# Building the Sherman function from the spin-flip amplitude

An electron of wave number $k$ scatters elastically from a spinless centre. Unit vectors $\mathbf a$ and $\mathbf b$ give its directions before and after, $\theta$ is the angle between them with $0<\theta<\pi$, and $\mathbf n=\mathbf a\times\mathbf b/\sin\theta$. Spin is described by the two-component rest-frame spinor $\chi$. The amplitude is the matrix

$$M=f(\theta)-i\,g(\theta)\,\boldsymbol\sigma\cdot\mathbf n ,$$

normalised so that the squared norm of $M\chi$ is the differential cross-section for normalised $\chi$.

With $\mathbf a$ along $z$ and $\mathbf n$ along $y$, the operator $-i\sigma_y$ turns spin up into spin down. So $f$ is the non-flip amplitude and $g$ the spin-flip amplitude for spins along $\mathbf a$.

## Problem 1. From amplitudes to an asymmetry

A beam has polarisation $P$ along $\mathbf n$. Find the scattered intensity.

**Predict first:** does a spin along $\mathbf n$ flip?

**Solution.** It does not, because $M$ commutes with $\boldsymbol\sigma\cdot\mathbf n$. Spins parallel and antiparallel to $\mathbf n$ scatter with amplitudes $f-ig$ and $f+ig$, so their intensities are

$$|f\mp ig|^2=|f|^2+|g|^2\pm i(fg^*-f^*g).$$

Weighting them by $(1\pm P)/2$ gives $I=(|f|^2+|g|^2)(1+PS)$, with the Sherman function

$$S=\frac{i(fg^*-f^*g)}{|f|^2+|g|^2}=\frac{2(\mathrm{Re}f\,\mathrm{Im}g-\mathrm{Im}f\,\mathrm{Re}g)}{|f|^2+|g|^2}.$$

A nonzero $S$ therefore needs a phase difference between $f$ and $g$ other than a multiple of $\pi$.

## Problem 2. The first Born order

The centre is a point nucleus of charge $Ze$ with the screened potential energy $V=-Z\alpha\hbar c\,e^{-\mu r}/r$; the limit $\mu\to0$ comes later. Find $f_1$ and $g_1$ for a Dirac electron of total energy $E$.

**Predict first:** will these two amplitudes differ in phase?

**Solution.** Define

$$\tau=\frac{E-mc^2}{E+mc^2},\qquad \beta=\frac{v}{c}=\frac{2\sqrt\tau}{1+\tau},\qquad \sqrt{1-\beta^2}=\frac{1-\tau}{1+\tau}.$$

The plane-wave spinor normalised to $u^\dagger u=1$ has upper part $\chi$ and lower part $\sqrt\tau\,(\boldsymbol\sigma\cdot\mathbf a)\chi$, both times $\sqrt{(E+mc^2)/2E}$. The Born amplitude is $-E/(2\pi\hbar^2c^2)$ times the Fourier transform of $V$ times the spinor overlap. Since $q^2=2k^2(1-\cos\theta)$, this gives

$$M_1=B\,\frac{1+\tau(\boldsymbol\sigma\cdot\mathbf b)(\boldsymbol\sigma\cdot\mathbf a)}{1-\cos\theta+\varepsilon},\qquad B=\frac{Z\alpha}{2k\sqrt\tau},\qquad \varepsilon=\frac{\mu^2}{2k^2}.$$

The Pauli product is $(\boldsymbol\sigma\cdot\mathbf b)(\boldsymbol\sigma\cdot\mathbf a)=\cos\theta-i\sin\theta\,\boldsymbol\sigma\cdot\mathbf n$. Write $s=\sin(\theta/2)$. For $\varepsilon\to0$,

$$f_1=\frac{B(1+\tau\cos\theta)}{2s^2},\qquad g_1=\frac{B\tau\sin\theta}{2s^2},$$

$$f_1^2+g_1^2=\frac{B^2(1+\tau)^2(1-\beta^2s^2)}{4s^4}.$$

Both amplitudes are real, so $S=0$ in first Born order even though $g_1\neq0$.

## Problem 3. Where the phase comes from

Express the leading nonzero $S$ through first-order amplitudes.

**Predict first:** which conservation law fixes the imaginary part of a scattering amplitude?

**Solution.** Conservation of probability does. For purely elastic scattering, unitarity reads

$$M(\mathbf b,\mathbf a)-M(\mathbf a,\mathbf b)^\dagger=\frac{ik}{2\pi}\int d\Omega_p\,M(\mathbf p,\mathbf b)^\dagger M(\mathbf p,\mathbf a).$$

Exchanging $\mathbf a$ and $\mathbf b$ reverses $\mathbf n$, so the left side equals $2i(\mathrm{Im}f-i\,\mathrm{Im}g\,\boldsymbol\sigma\cdot\mathbf n)$. At second order in $Z\alpha$, the right side contains two factors $M_1$, with $M_1(\mathbf p,\mathbf b)^\dagger=M_1(\mathbf b,\mathbf p)$:

$$\mathrm{Im}f_2-i\,\mathrm{Im}g_2\,\boldsymbol\sigma\cdot\mathbf n=\frac{k}{4\pi}\int d\Omega_p\,M_1(\mathbf b,\mathbf p)M_1(\mathbf p,\mathbf a).$$

Let $x=\mathbf a\cdot\mathbf p$, $y=\mathbf b\cdot\mathbf p$ and $t=\tan(\theta/2)$. Because $(\boldsymbol\sigma\cdot\mathbf p)^2=1$, the spin factors multiply to

$$1+\tau(\boldsymbol\sigma\cdot\mathbf b)(\boldsymbol\sigma\cdot\mathbf p)+\tau(\boldsymbol\sigma\cdot\mathbf p)(\boldsymbol\sigma\cdot\mathbf a)+\tau^2(\boldsymbol\sigma\cdot\mathbf b)(\boldsymbol\sigma\cdot\mathbf a).$$

Spin components in the scattering plane are odd under reflection of $\mathbf p$ through that plane and integrate to zero. What remains is $X-iY\,\boldsymbol\sigma\cdot\mathbf n$, with

$$X=1+\tau(x+y)+\tau^2\cos\theta,\qquad Y=\tau t(x+y)+\tau^2\sin\theta .$$

Here $\mathbf n\times(\mathbf b-\mathbf a)=-t(\mathbf a+\mathbf b)$ was used. The numerator of $S$ needs $f_1\mathrm{Im}g_2-g_1\mathrm{Im}f_2$, hence the combination

$$(1+\tau\cos\theta)Y-\tau\sin\theta\,X=\tau(1-\tau)\,t\,(x+y-1-\cos\theta).$$

**Pause:** what happens to this combination at $\mathbf p=\mathbf a$ and at $\mathbf p=\mathbf b$?

It vanishes at both points. There the unscreened denominator $(1-x)(1-y)$ goes to zero quadratically in the angular distance, while the numerator falls at least linearly. The quotient is integrable on the sphere, so $\varepsilon\to0$ may be taken inside the integral:

$$f_1\mathrm{Im}g_2-g_1\mathrm{Im}f_2=\frac{kB^3}{8\pi s^2}\,\tau(1-\tau)\,t\,G,\qquad G=\int d\Omega_p\frac{x+y-1-\cos\theta}{(1-x)(1-y)} .$$

## Problem 4. The integral over intermediate directions

Evaluate $G$.

**Predict first:** after averaging over the azimuth about $\mathbf a$, do all polar angles of $\mathbf p$ contribute?

**Solution.** Split the numerator into $(x-\cos\theta)-(1-y)$:

$$G=\int_{-1}^{1}\frac{dx}{1-x}\int_0^{2\pi}d\varphi\left[\frac{x-\cos\theta}{1-y}-1\right],\qquad y=x\cos\theta+\sqrt{1-x^2}\,\sin\theta\cos\varphi .$$

The standard integral $\int_0^{2\pi}d\varphi/(A-D\cos\varphi)=2\pi/\sqrt{A^2-D^2}$ for $A>|D|$ applies with

$$A^2-D^2=(1-x\cos\theta)^2-(1-x^2)\sin^2\theta=(x-\cos\theta)^2 .$$

The azimuthal integral is thus $2\pi[\mathrm{sgn}(x-\cos\theta)-1]$. It is zero for $x>\cos\theta$ and $-4\pi$ for $x<\cos\theta$. Intermediate directions closer to $\mathbf a$ than $\mathbf b$ is cancel out, and

$$G=-4\pi\int_{-1}^{\cos\theta}\frac{dx}{1-x}=-4\pi\ln\frac{2}{1-\cos\theta}=8\pi\ln\sin\frac{\theta}{2}.$$

## Problem 5. The closed form

Assemble $S$ to first order in $Z\alpha$.

**Predict first:** what sign will it have for an electron?

**Solution.** Insert $G$ and divide by the result of Problem 2:

$$S=\frac{8kB\,\tau(1-\tau)}{(1+\tau)^2}\,\frac{s^3\ln s}{\cos(\theta/2)\,(1-\beta^2s^2)} .$$

With $kB=Z\alpha/(2\sqrt\tau)$, the prefactor becomes $4Z\alpha\sqrt\tau(1-\tau)/(1+\tau)^2=2Z\alpha\beta\sqrt{1-\beta^2}$. Therefore

$$\boxed{S(\theta)=2Z\alpha\,\beta\sqrt{1-\beta^2}\;\frac{\sin^3(\theta/2)\,\ln\sin(\theta/2)}{\cos(\theta/2)\,\left[1-\beta^2\sin^2(\theta/2)\right]}}$$

The logarithm is negative for $0<\theta<\pi$ and every other factor is positive, so $S<0$. The premises are a point nucleus, vanishing screening, elastic scattering and the lowest nonvanishing order in $Z\alpha$.

The minimum of $S$ moves towards backward angles as the kinetic energy rises. The curves show the closed form against $\theta$ at three kinetic energies, with the nuclear charge fixed at $Z=$ 6.

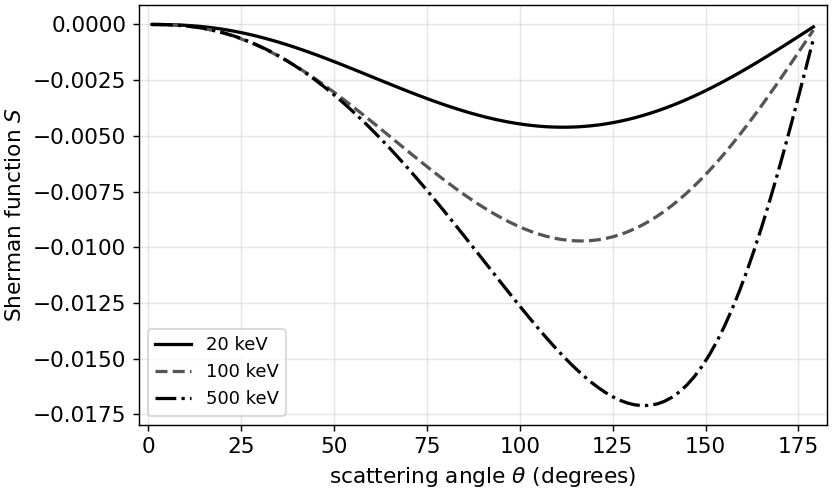

## Problem 6. Carbon in a graphene channel

Electrons of kinetic energy 100 keV strike a graphene channel and are detected at $\theta=$ 120°. Model the sheet as identical, fixed point nuclei with $Z=$ 6, each electron being scattered by a single nucleus in the sense of single-scattering theory. Find $S$, and the counts needed to detect it with an assumed beam polarisation $P=$ 0.8 along $\mathbf n$.

**Predict first:** does the arrangement of the nuclei enter $S$?

**Solution.** A nucleus at $\mathbf R_j$ contributes $M$ times a phase factor $e^{-i\mathbf q\cdot\mathbf R_j}$. The sum of these factors multiplies $f$ and $g$ alike and cancels in $S$ wherever it is nonzero.

The kinematics follow from $\gamma=1+T/mc^2$, where $T$ is the kinetic energy:

- $\gamma=$ 1.196
- $\beta=$ 0.5482
- $\sqrt{1-\beta^2}=$ 0.8363

The angular factors are $\sin(\theta/2)=$ 0.8660, $\cos(\theta/2)=$ 0.5000 and $\ln\sin(\theta/2)=$ −0.1438. The closed form gives

**$S=$ −0.00969**

Now keep the detector fixed and reverse the polarisation between two runs with equal incident charge. Let $N$ be the expected total count. The expected difference between the runs is $PSN$, and for independent Poisson counts its standard deviation is $\sqrt N$. Requiring $|PS|N=3\sqrt N$ gives

$$N=\frac{9}{P^2S^2},$$

which is 1.50 × 10⁵ counts for this model. The run with polarisation along $+\mathbf n$ has the smaller expected count, because $S$ is negative.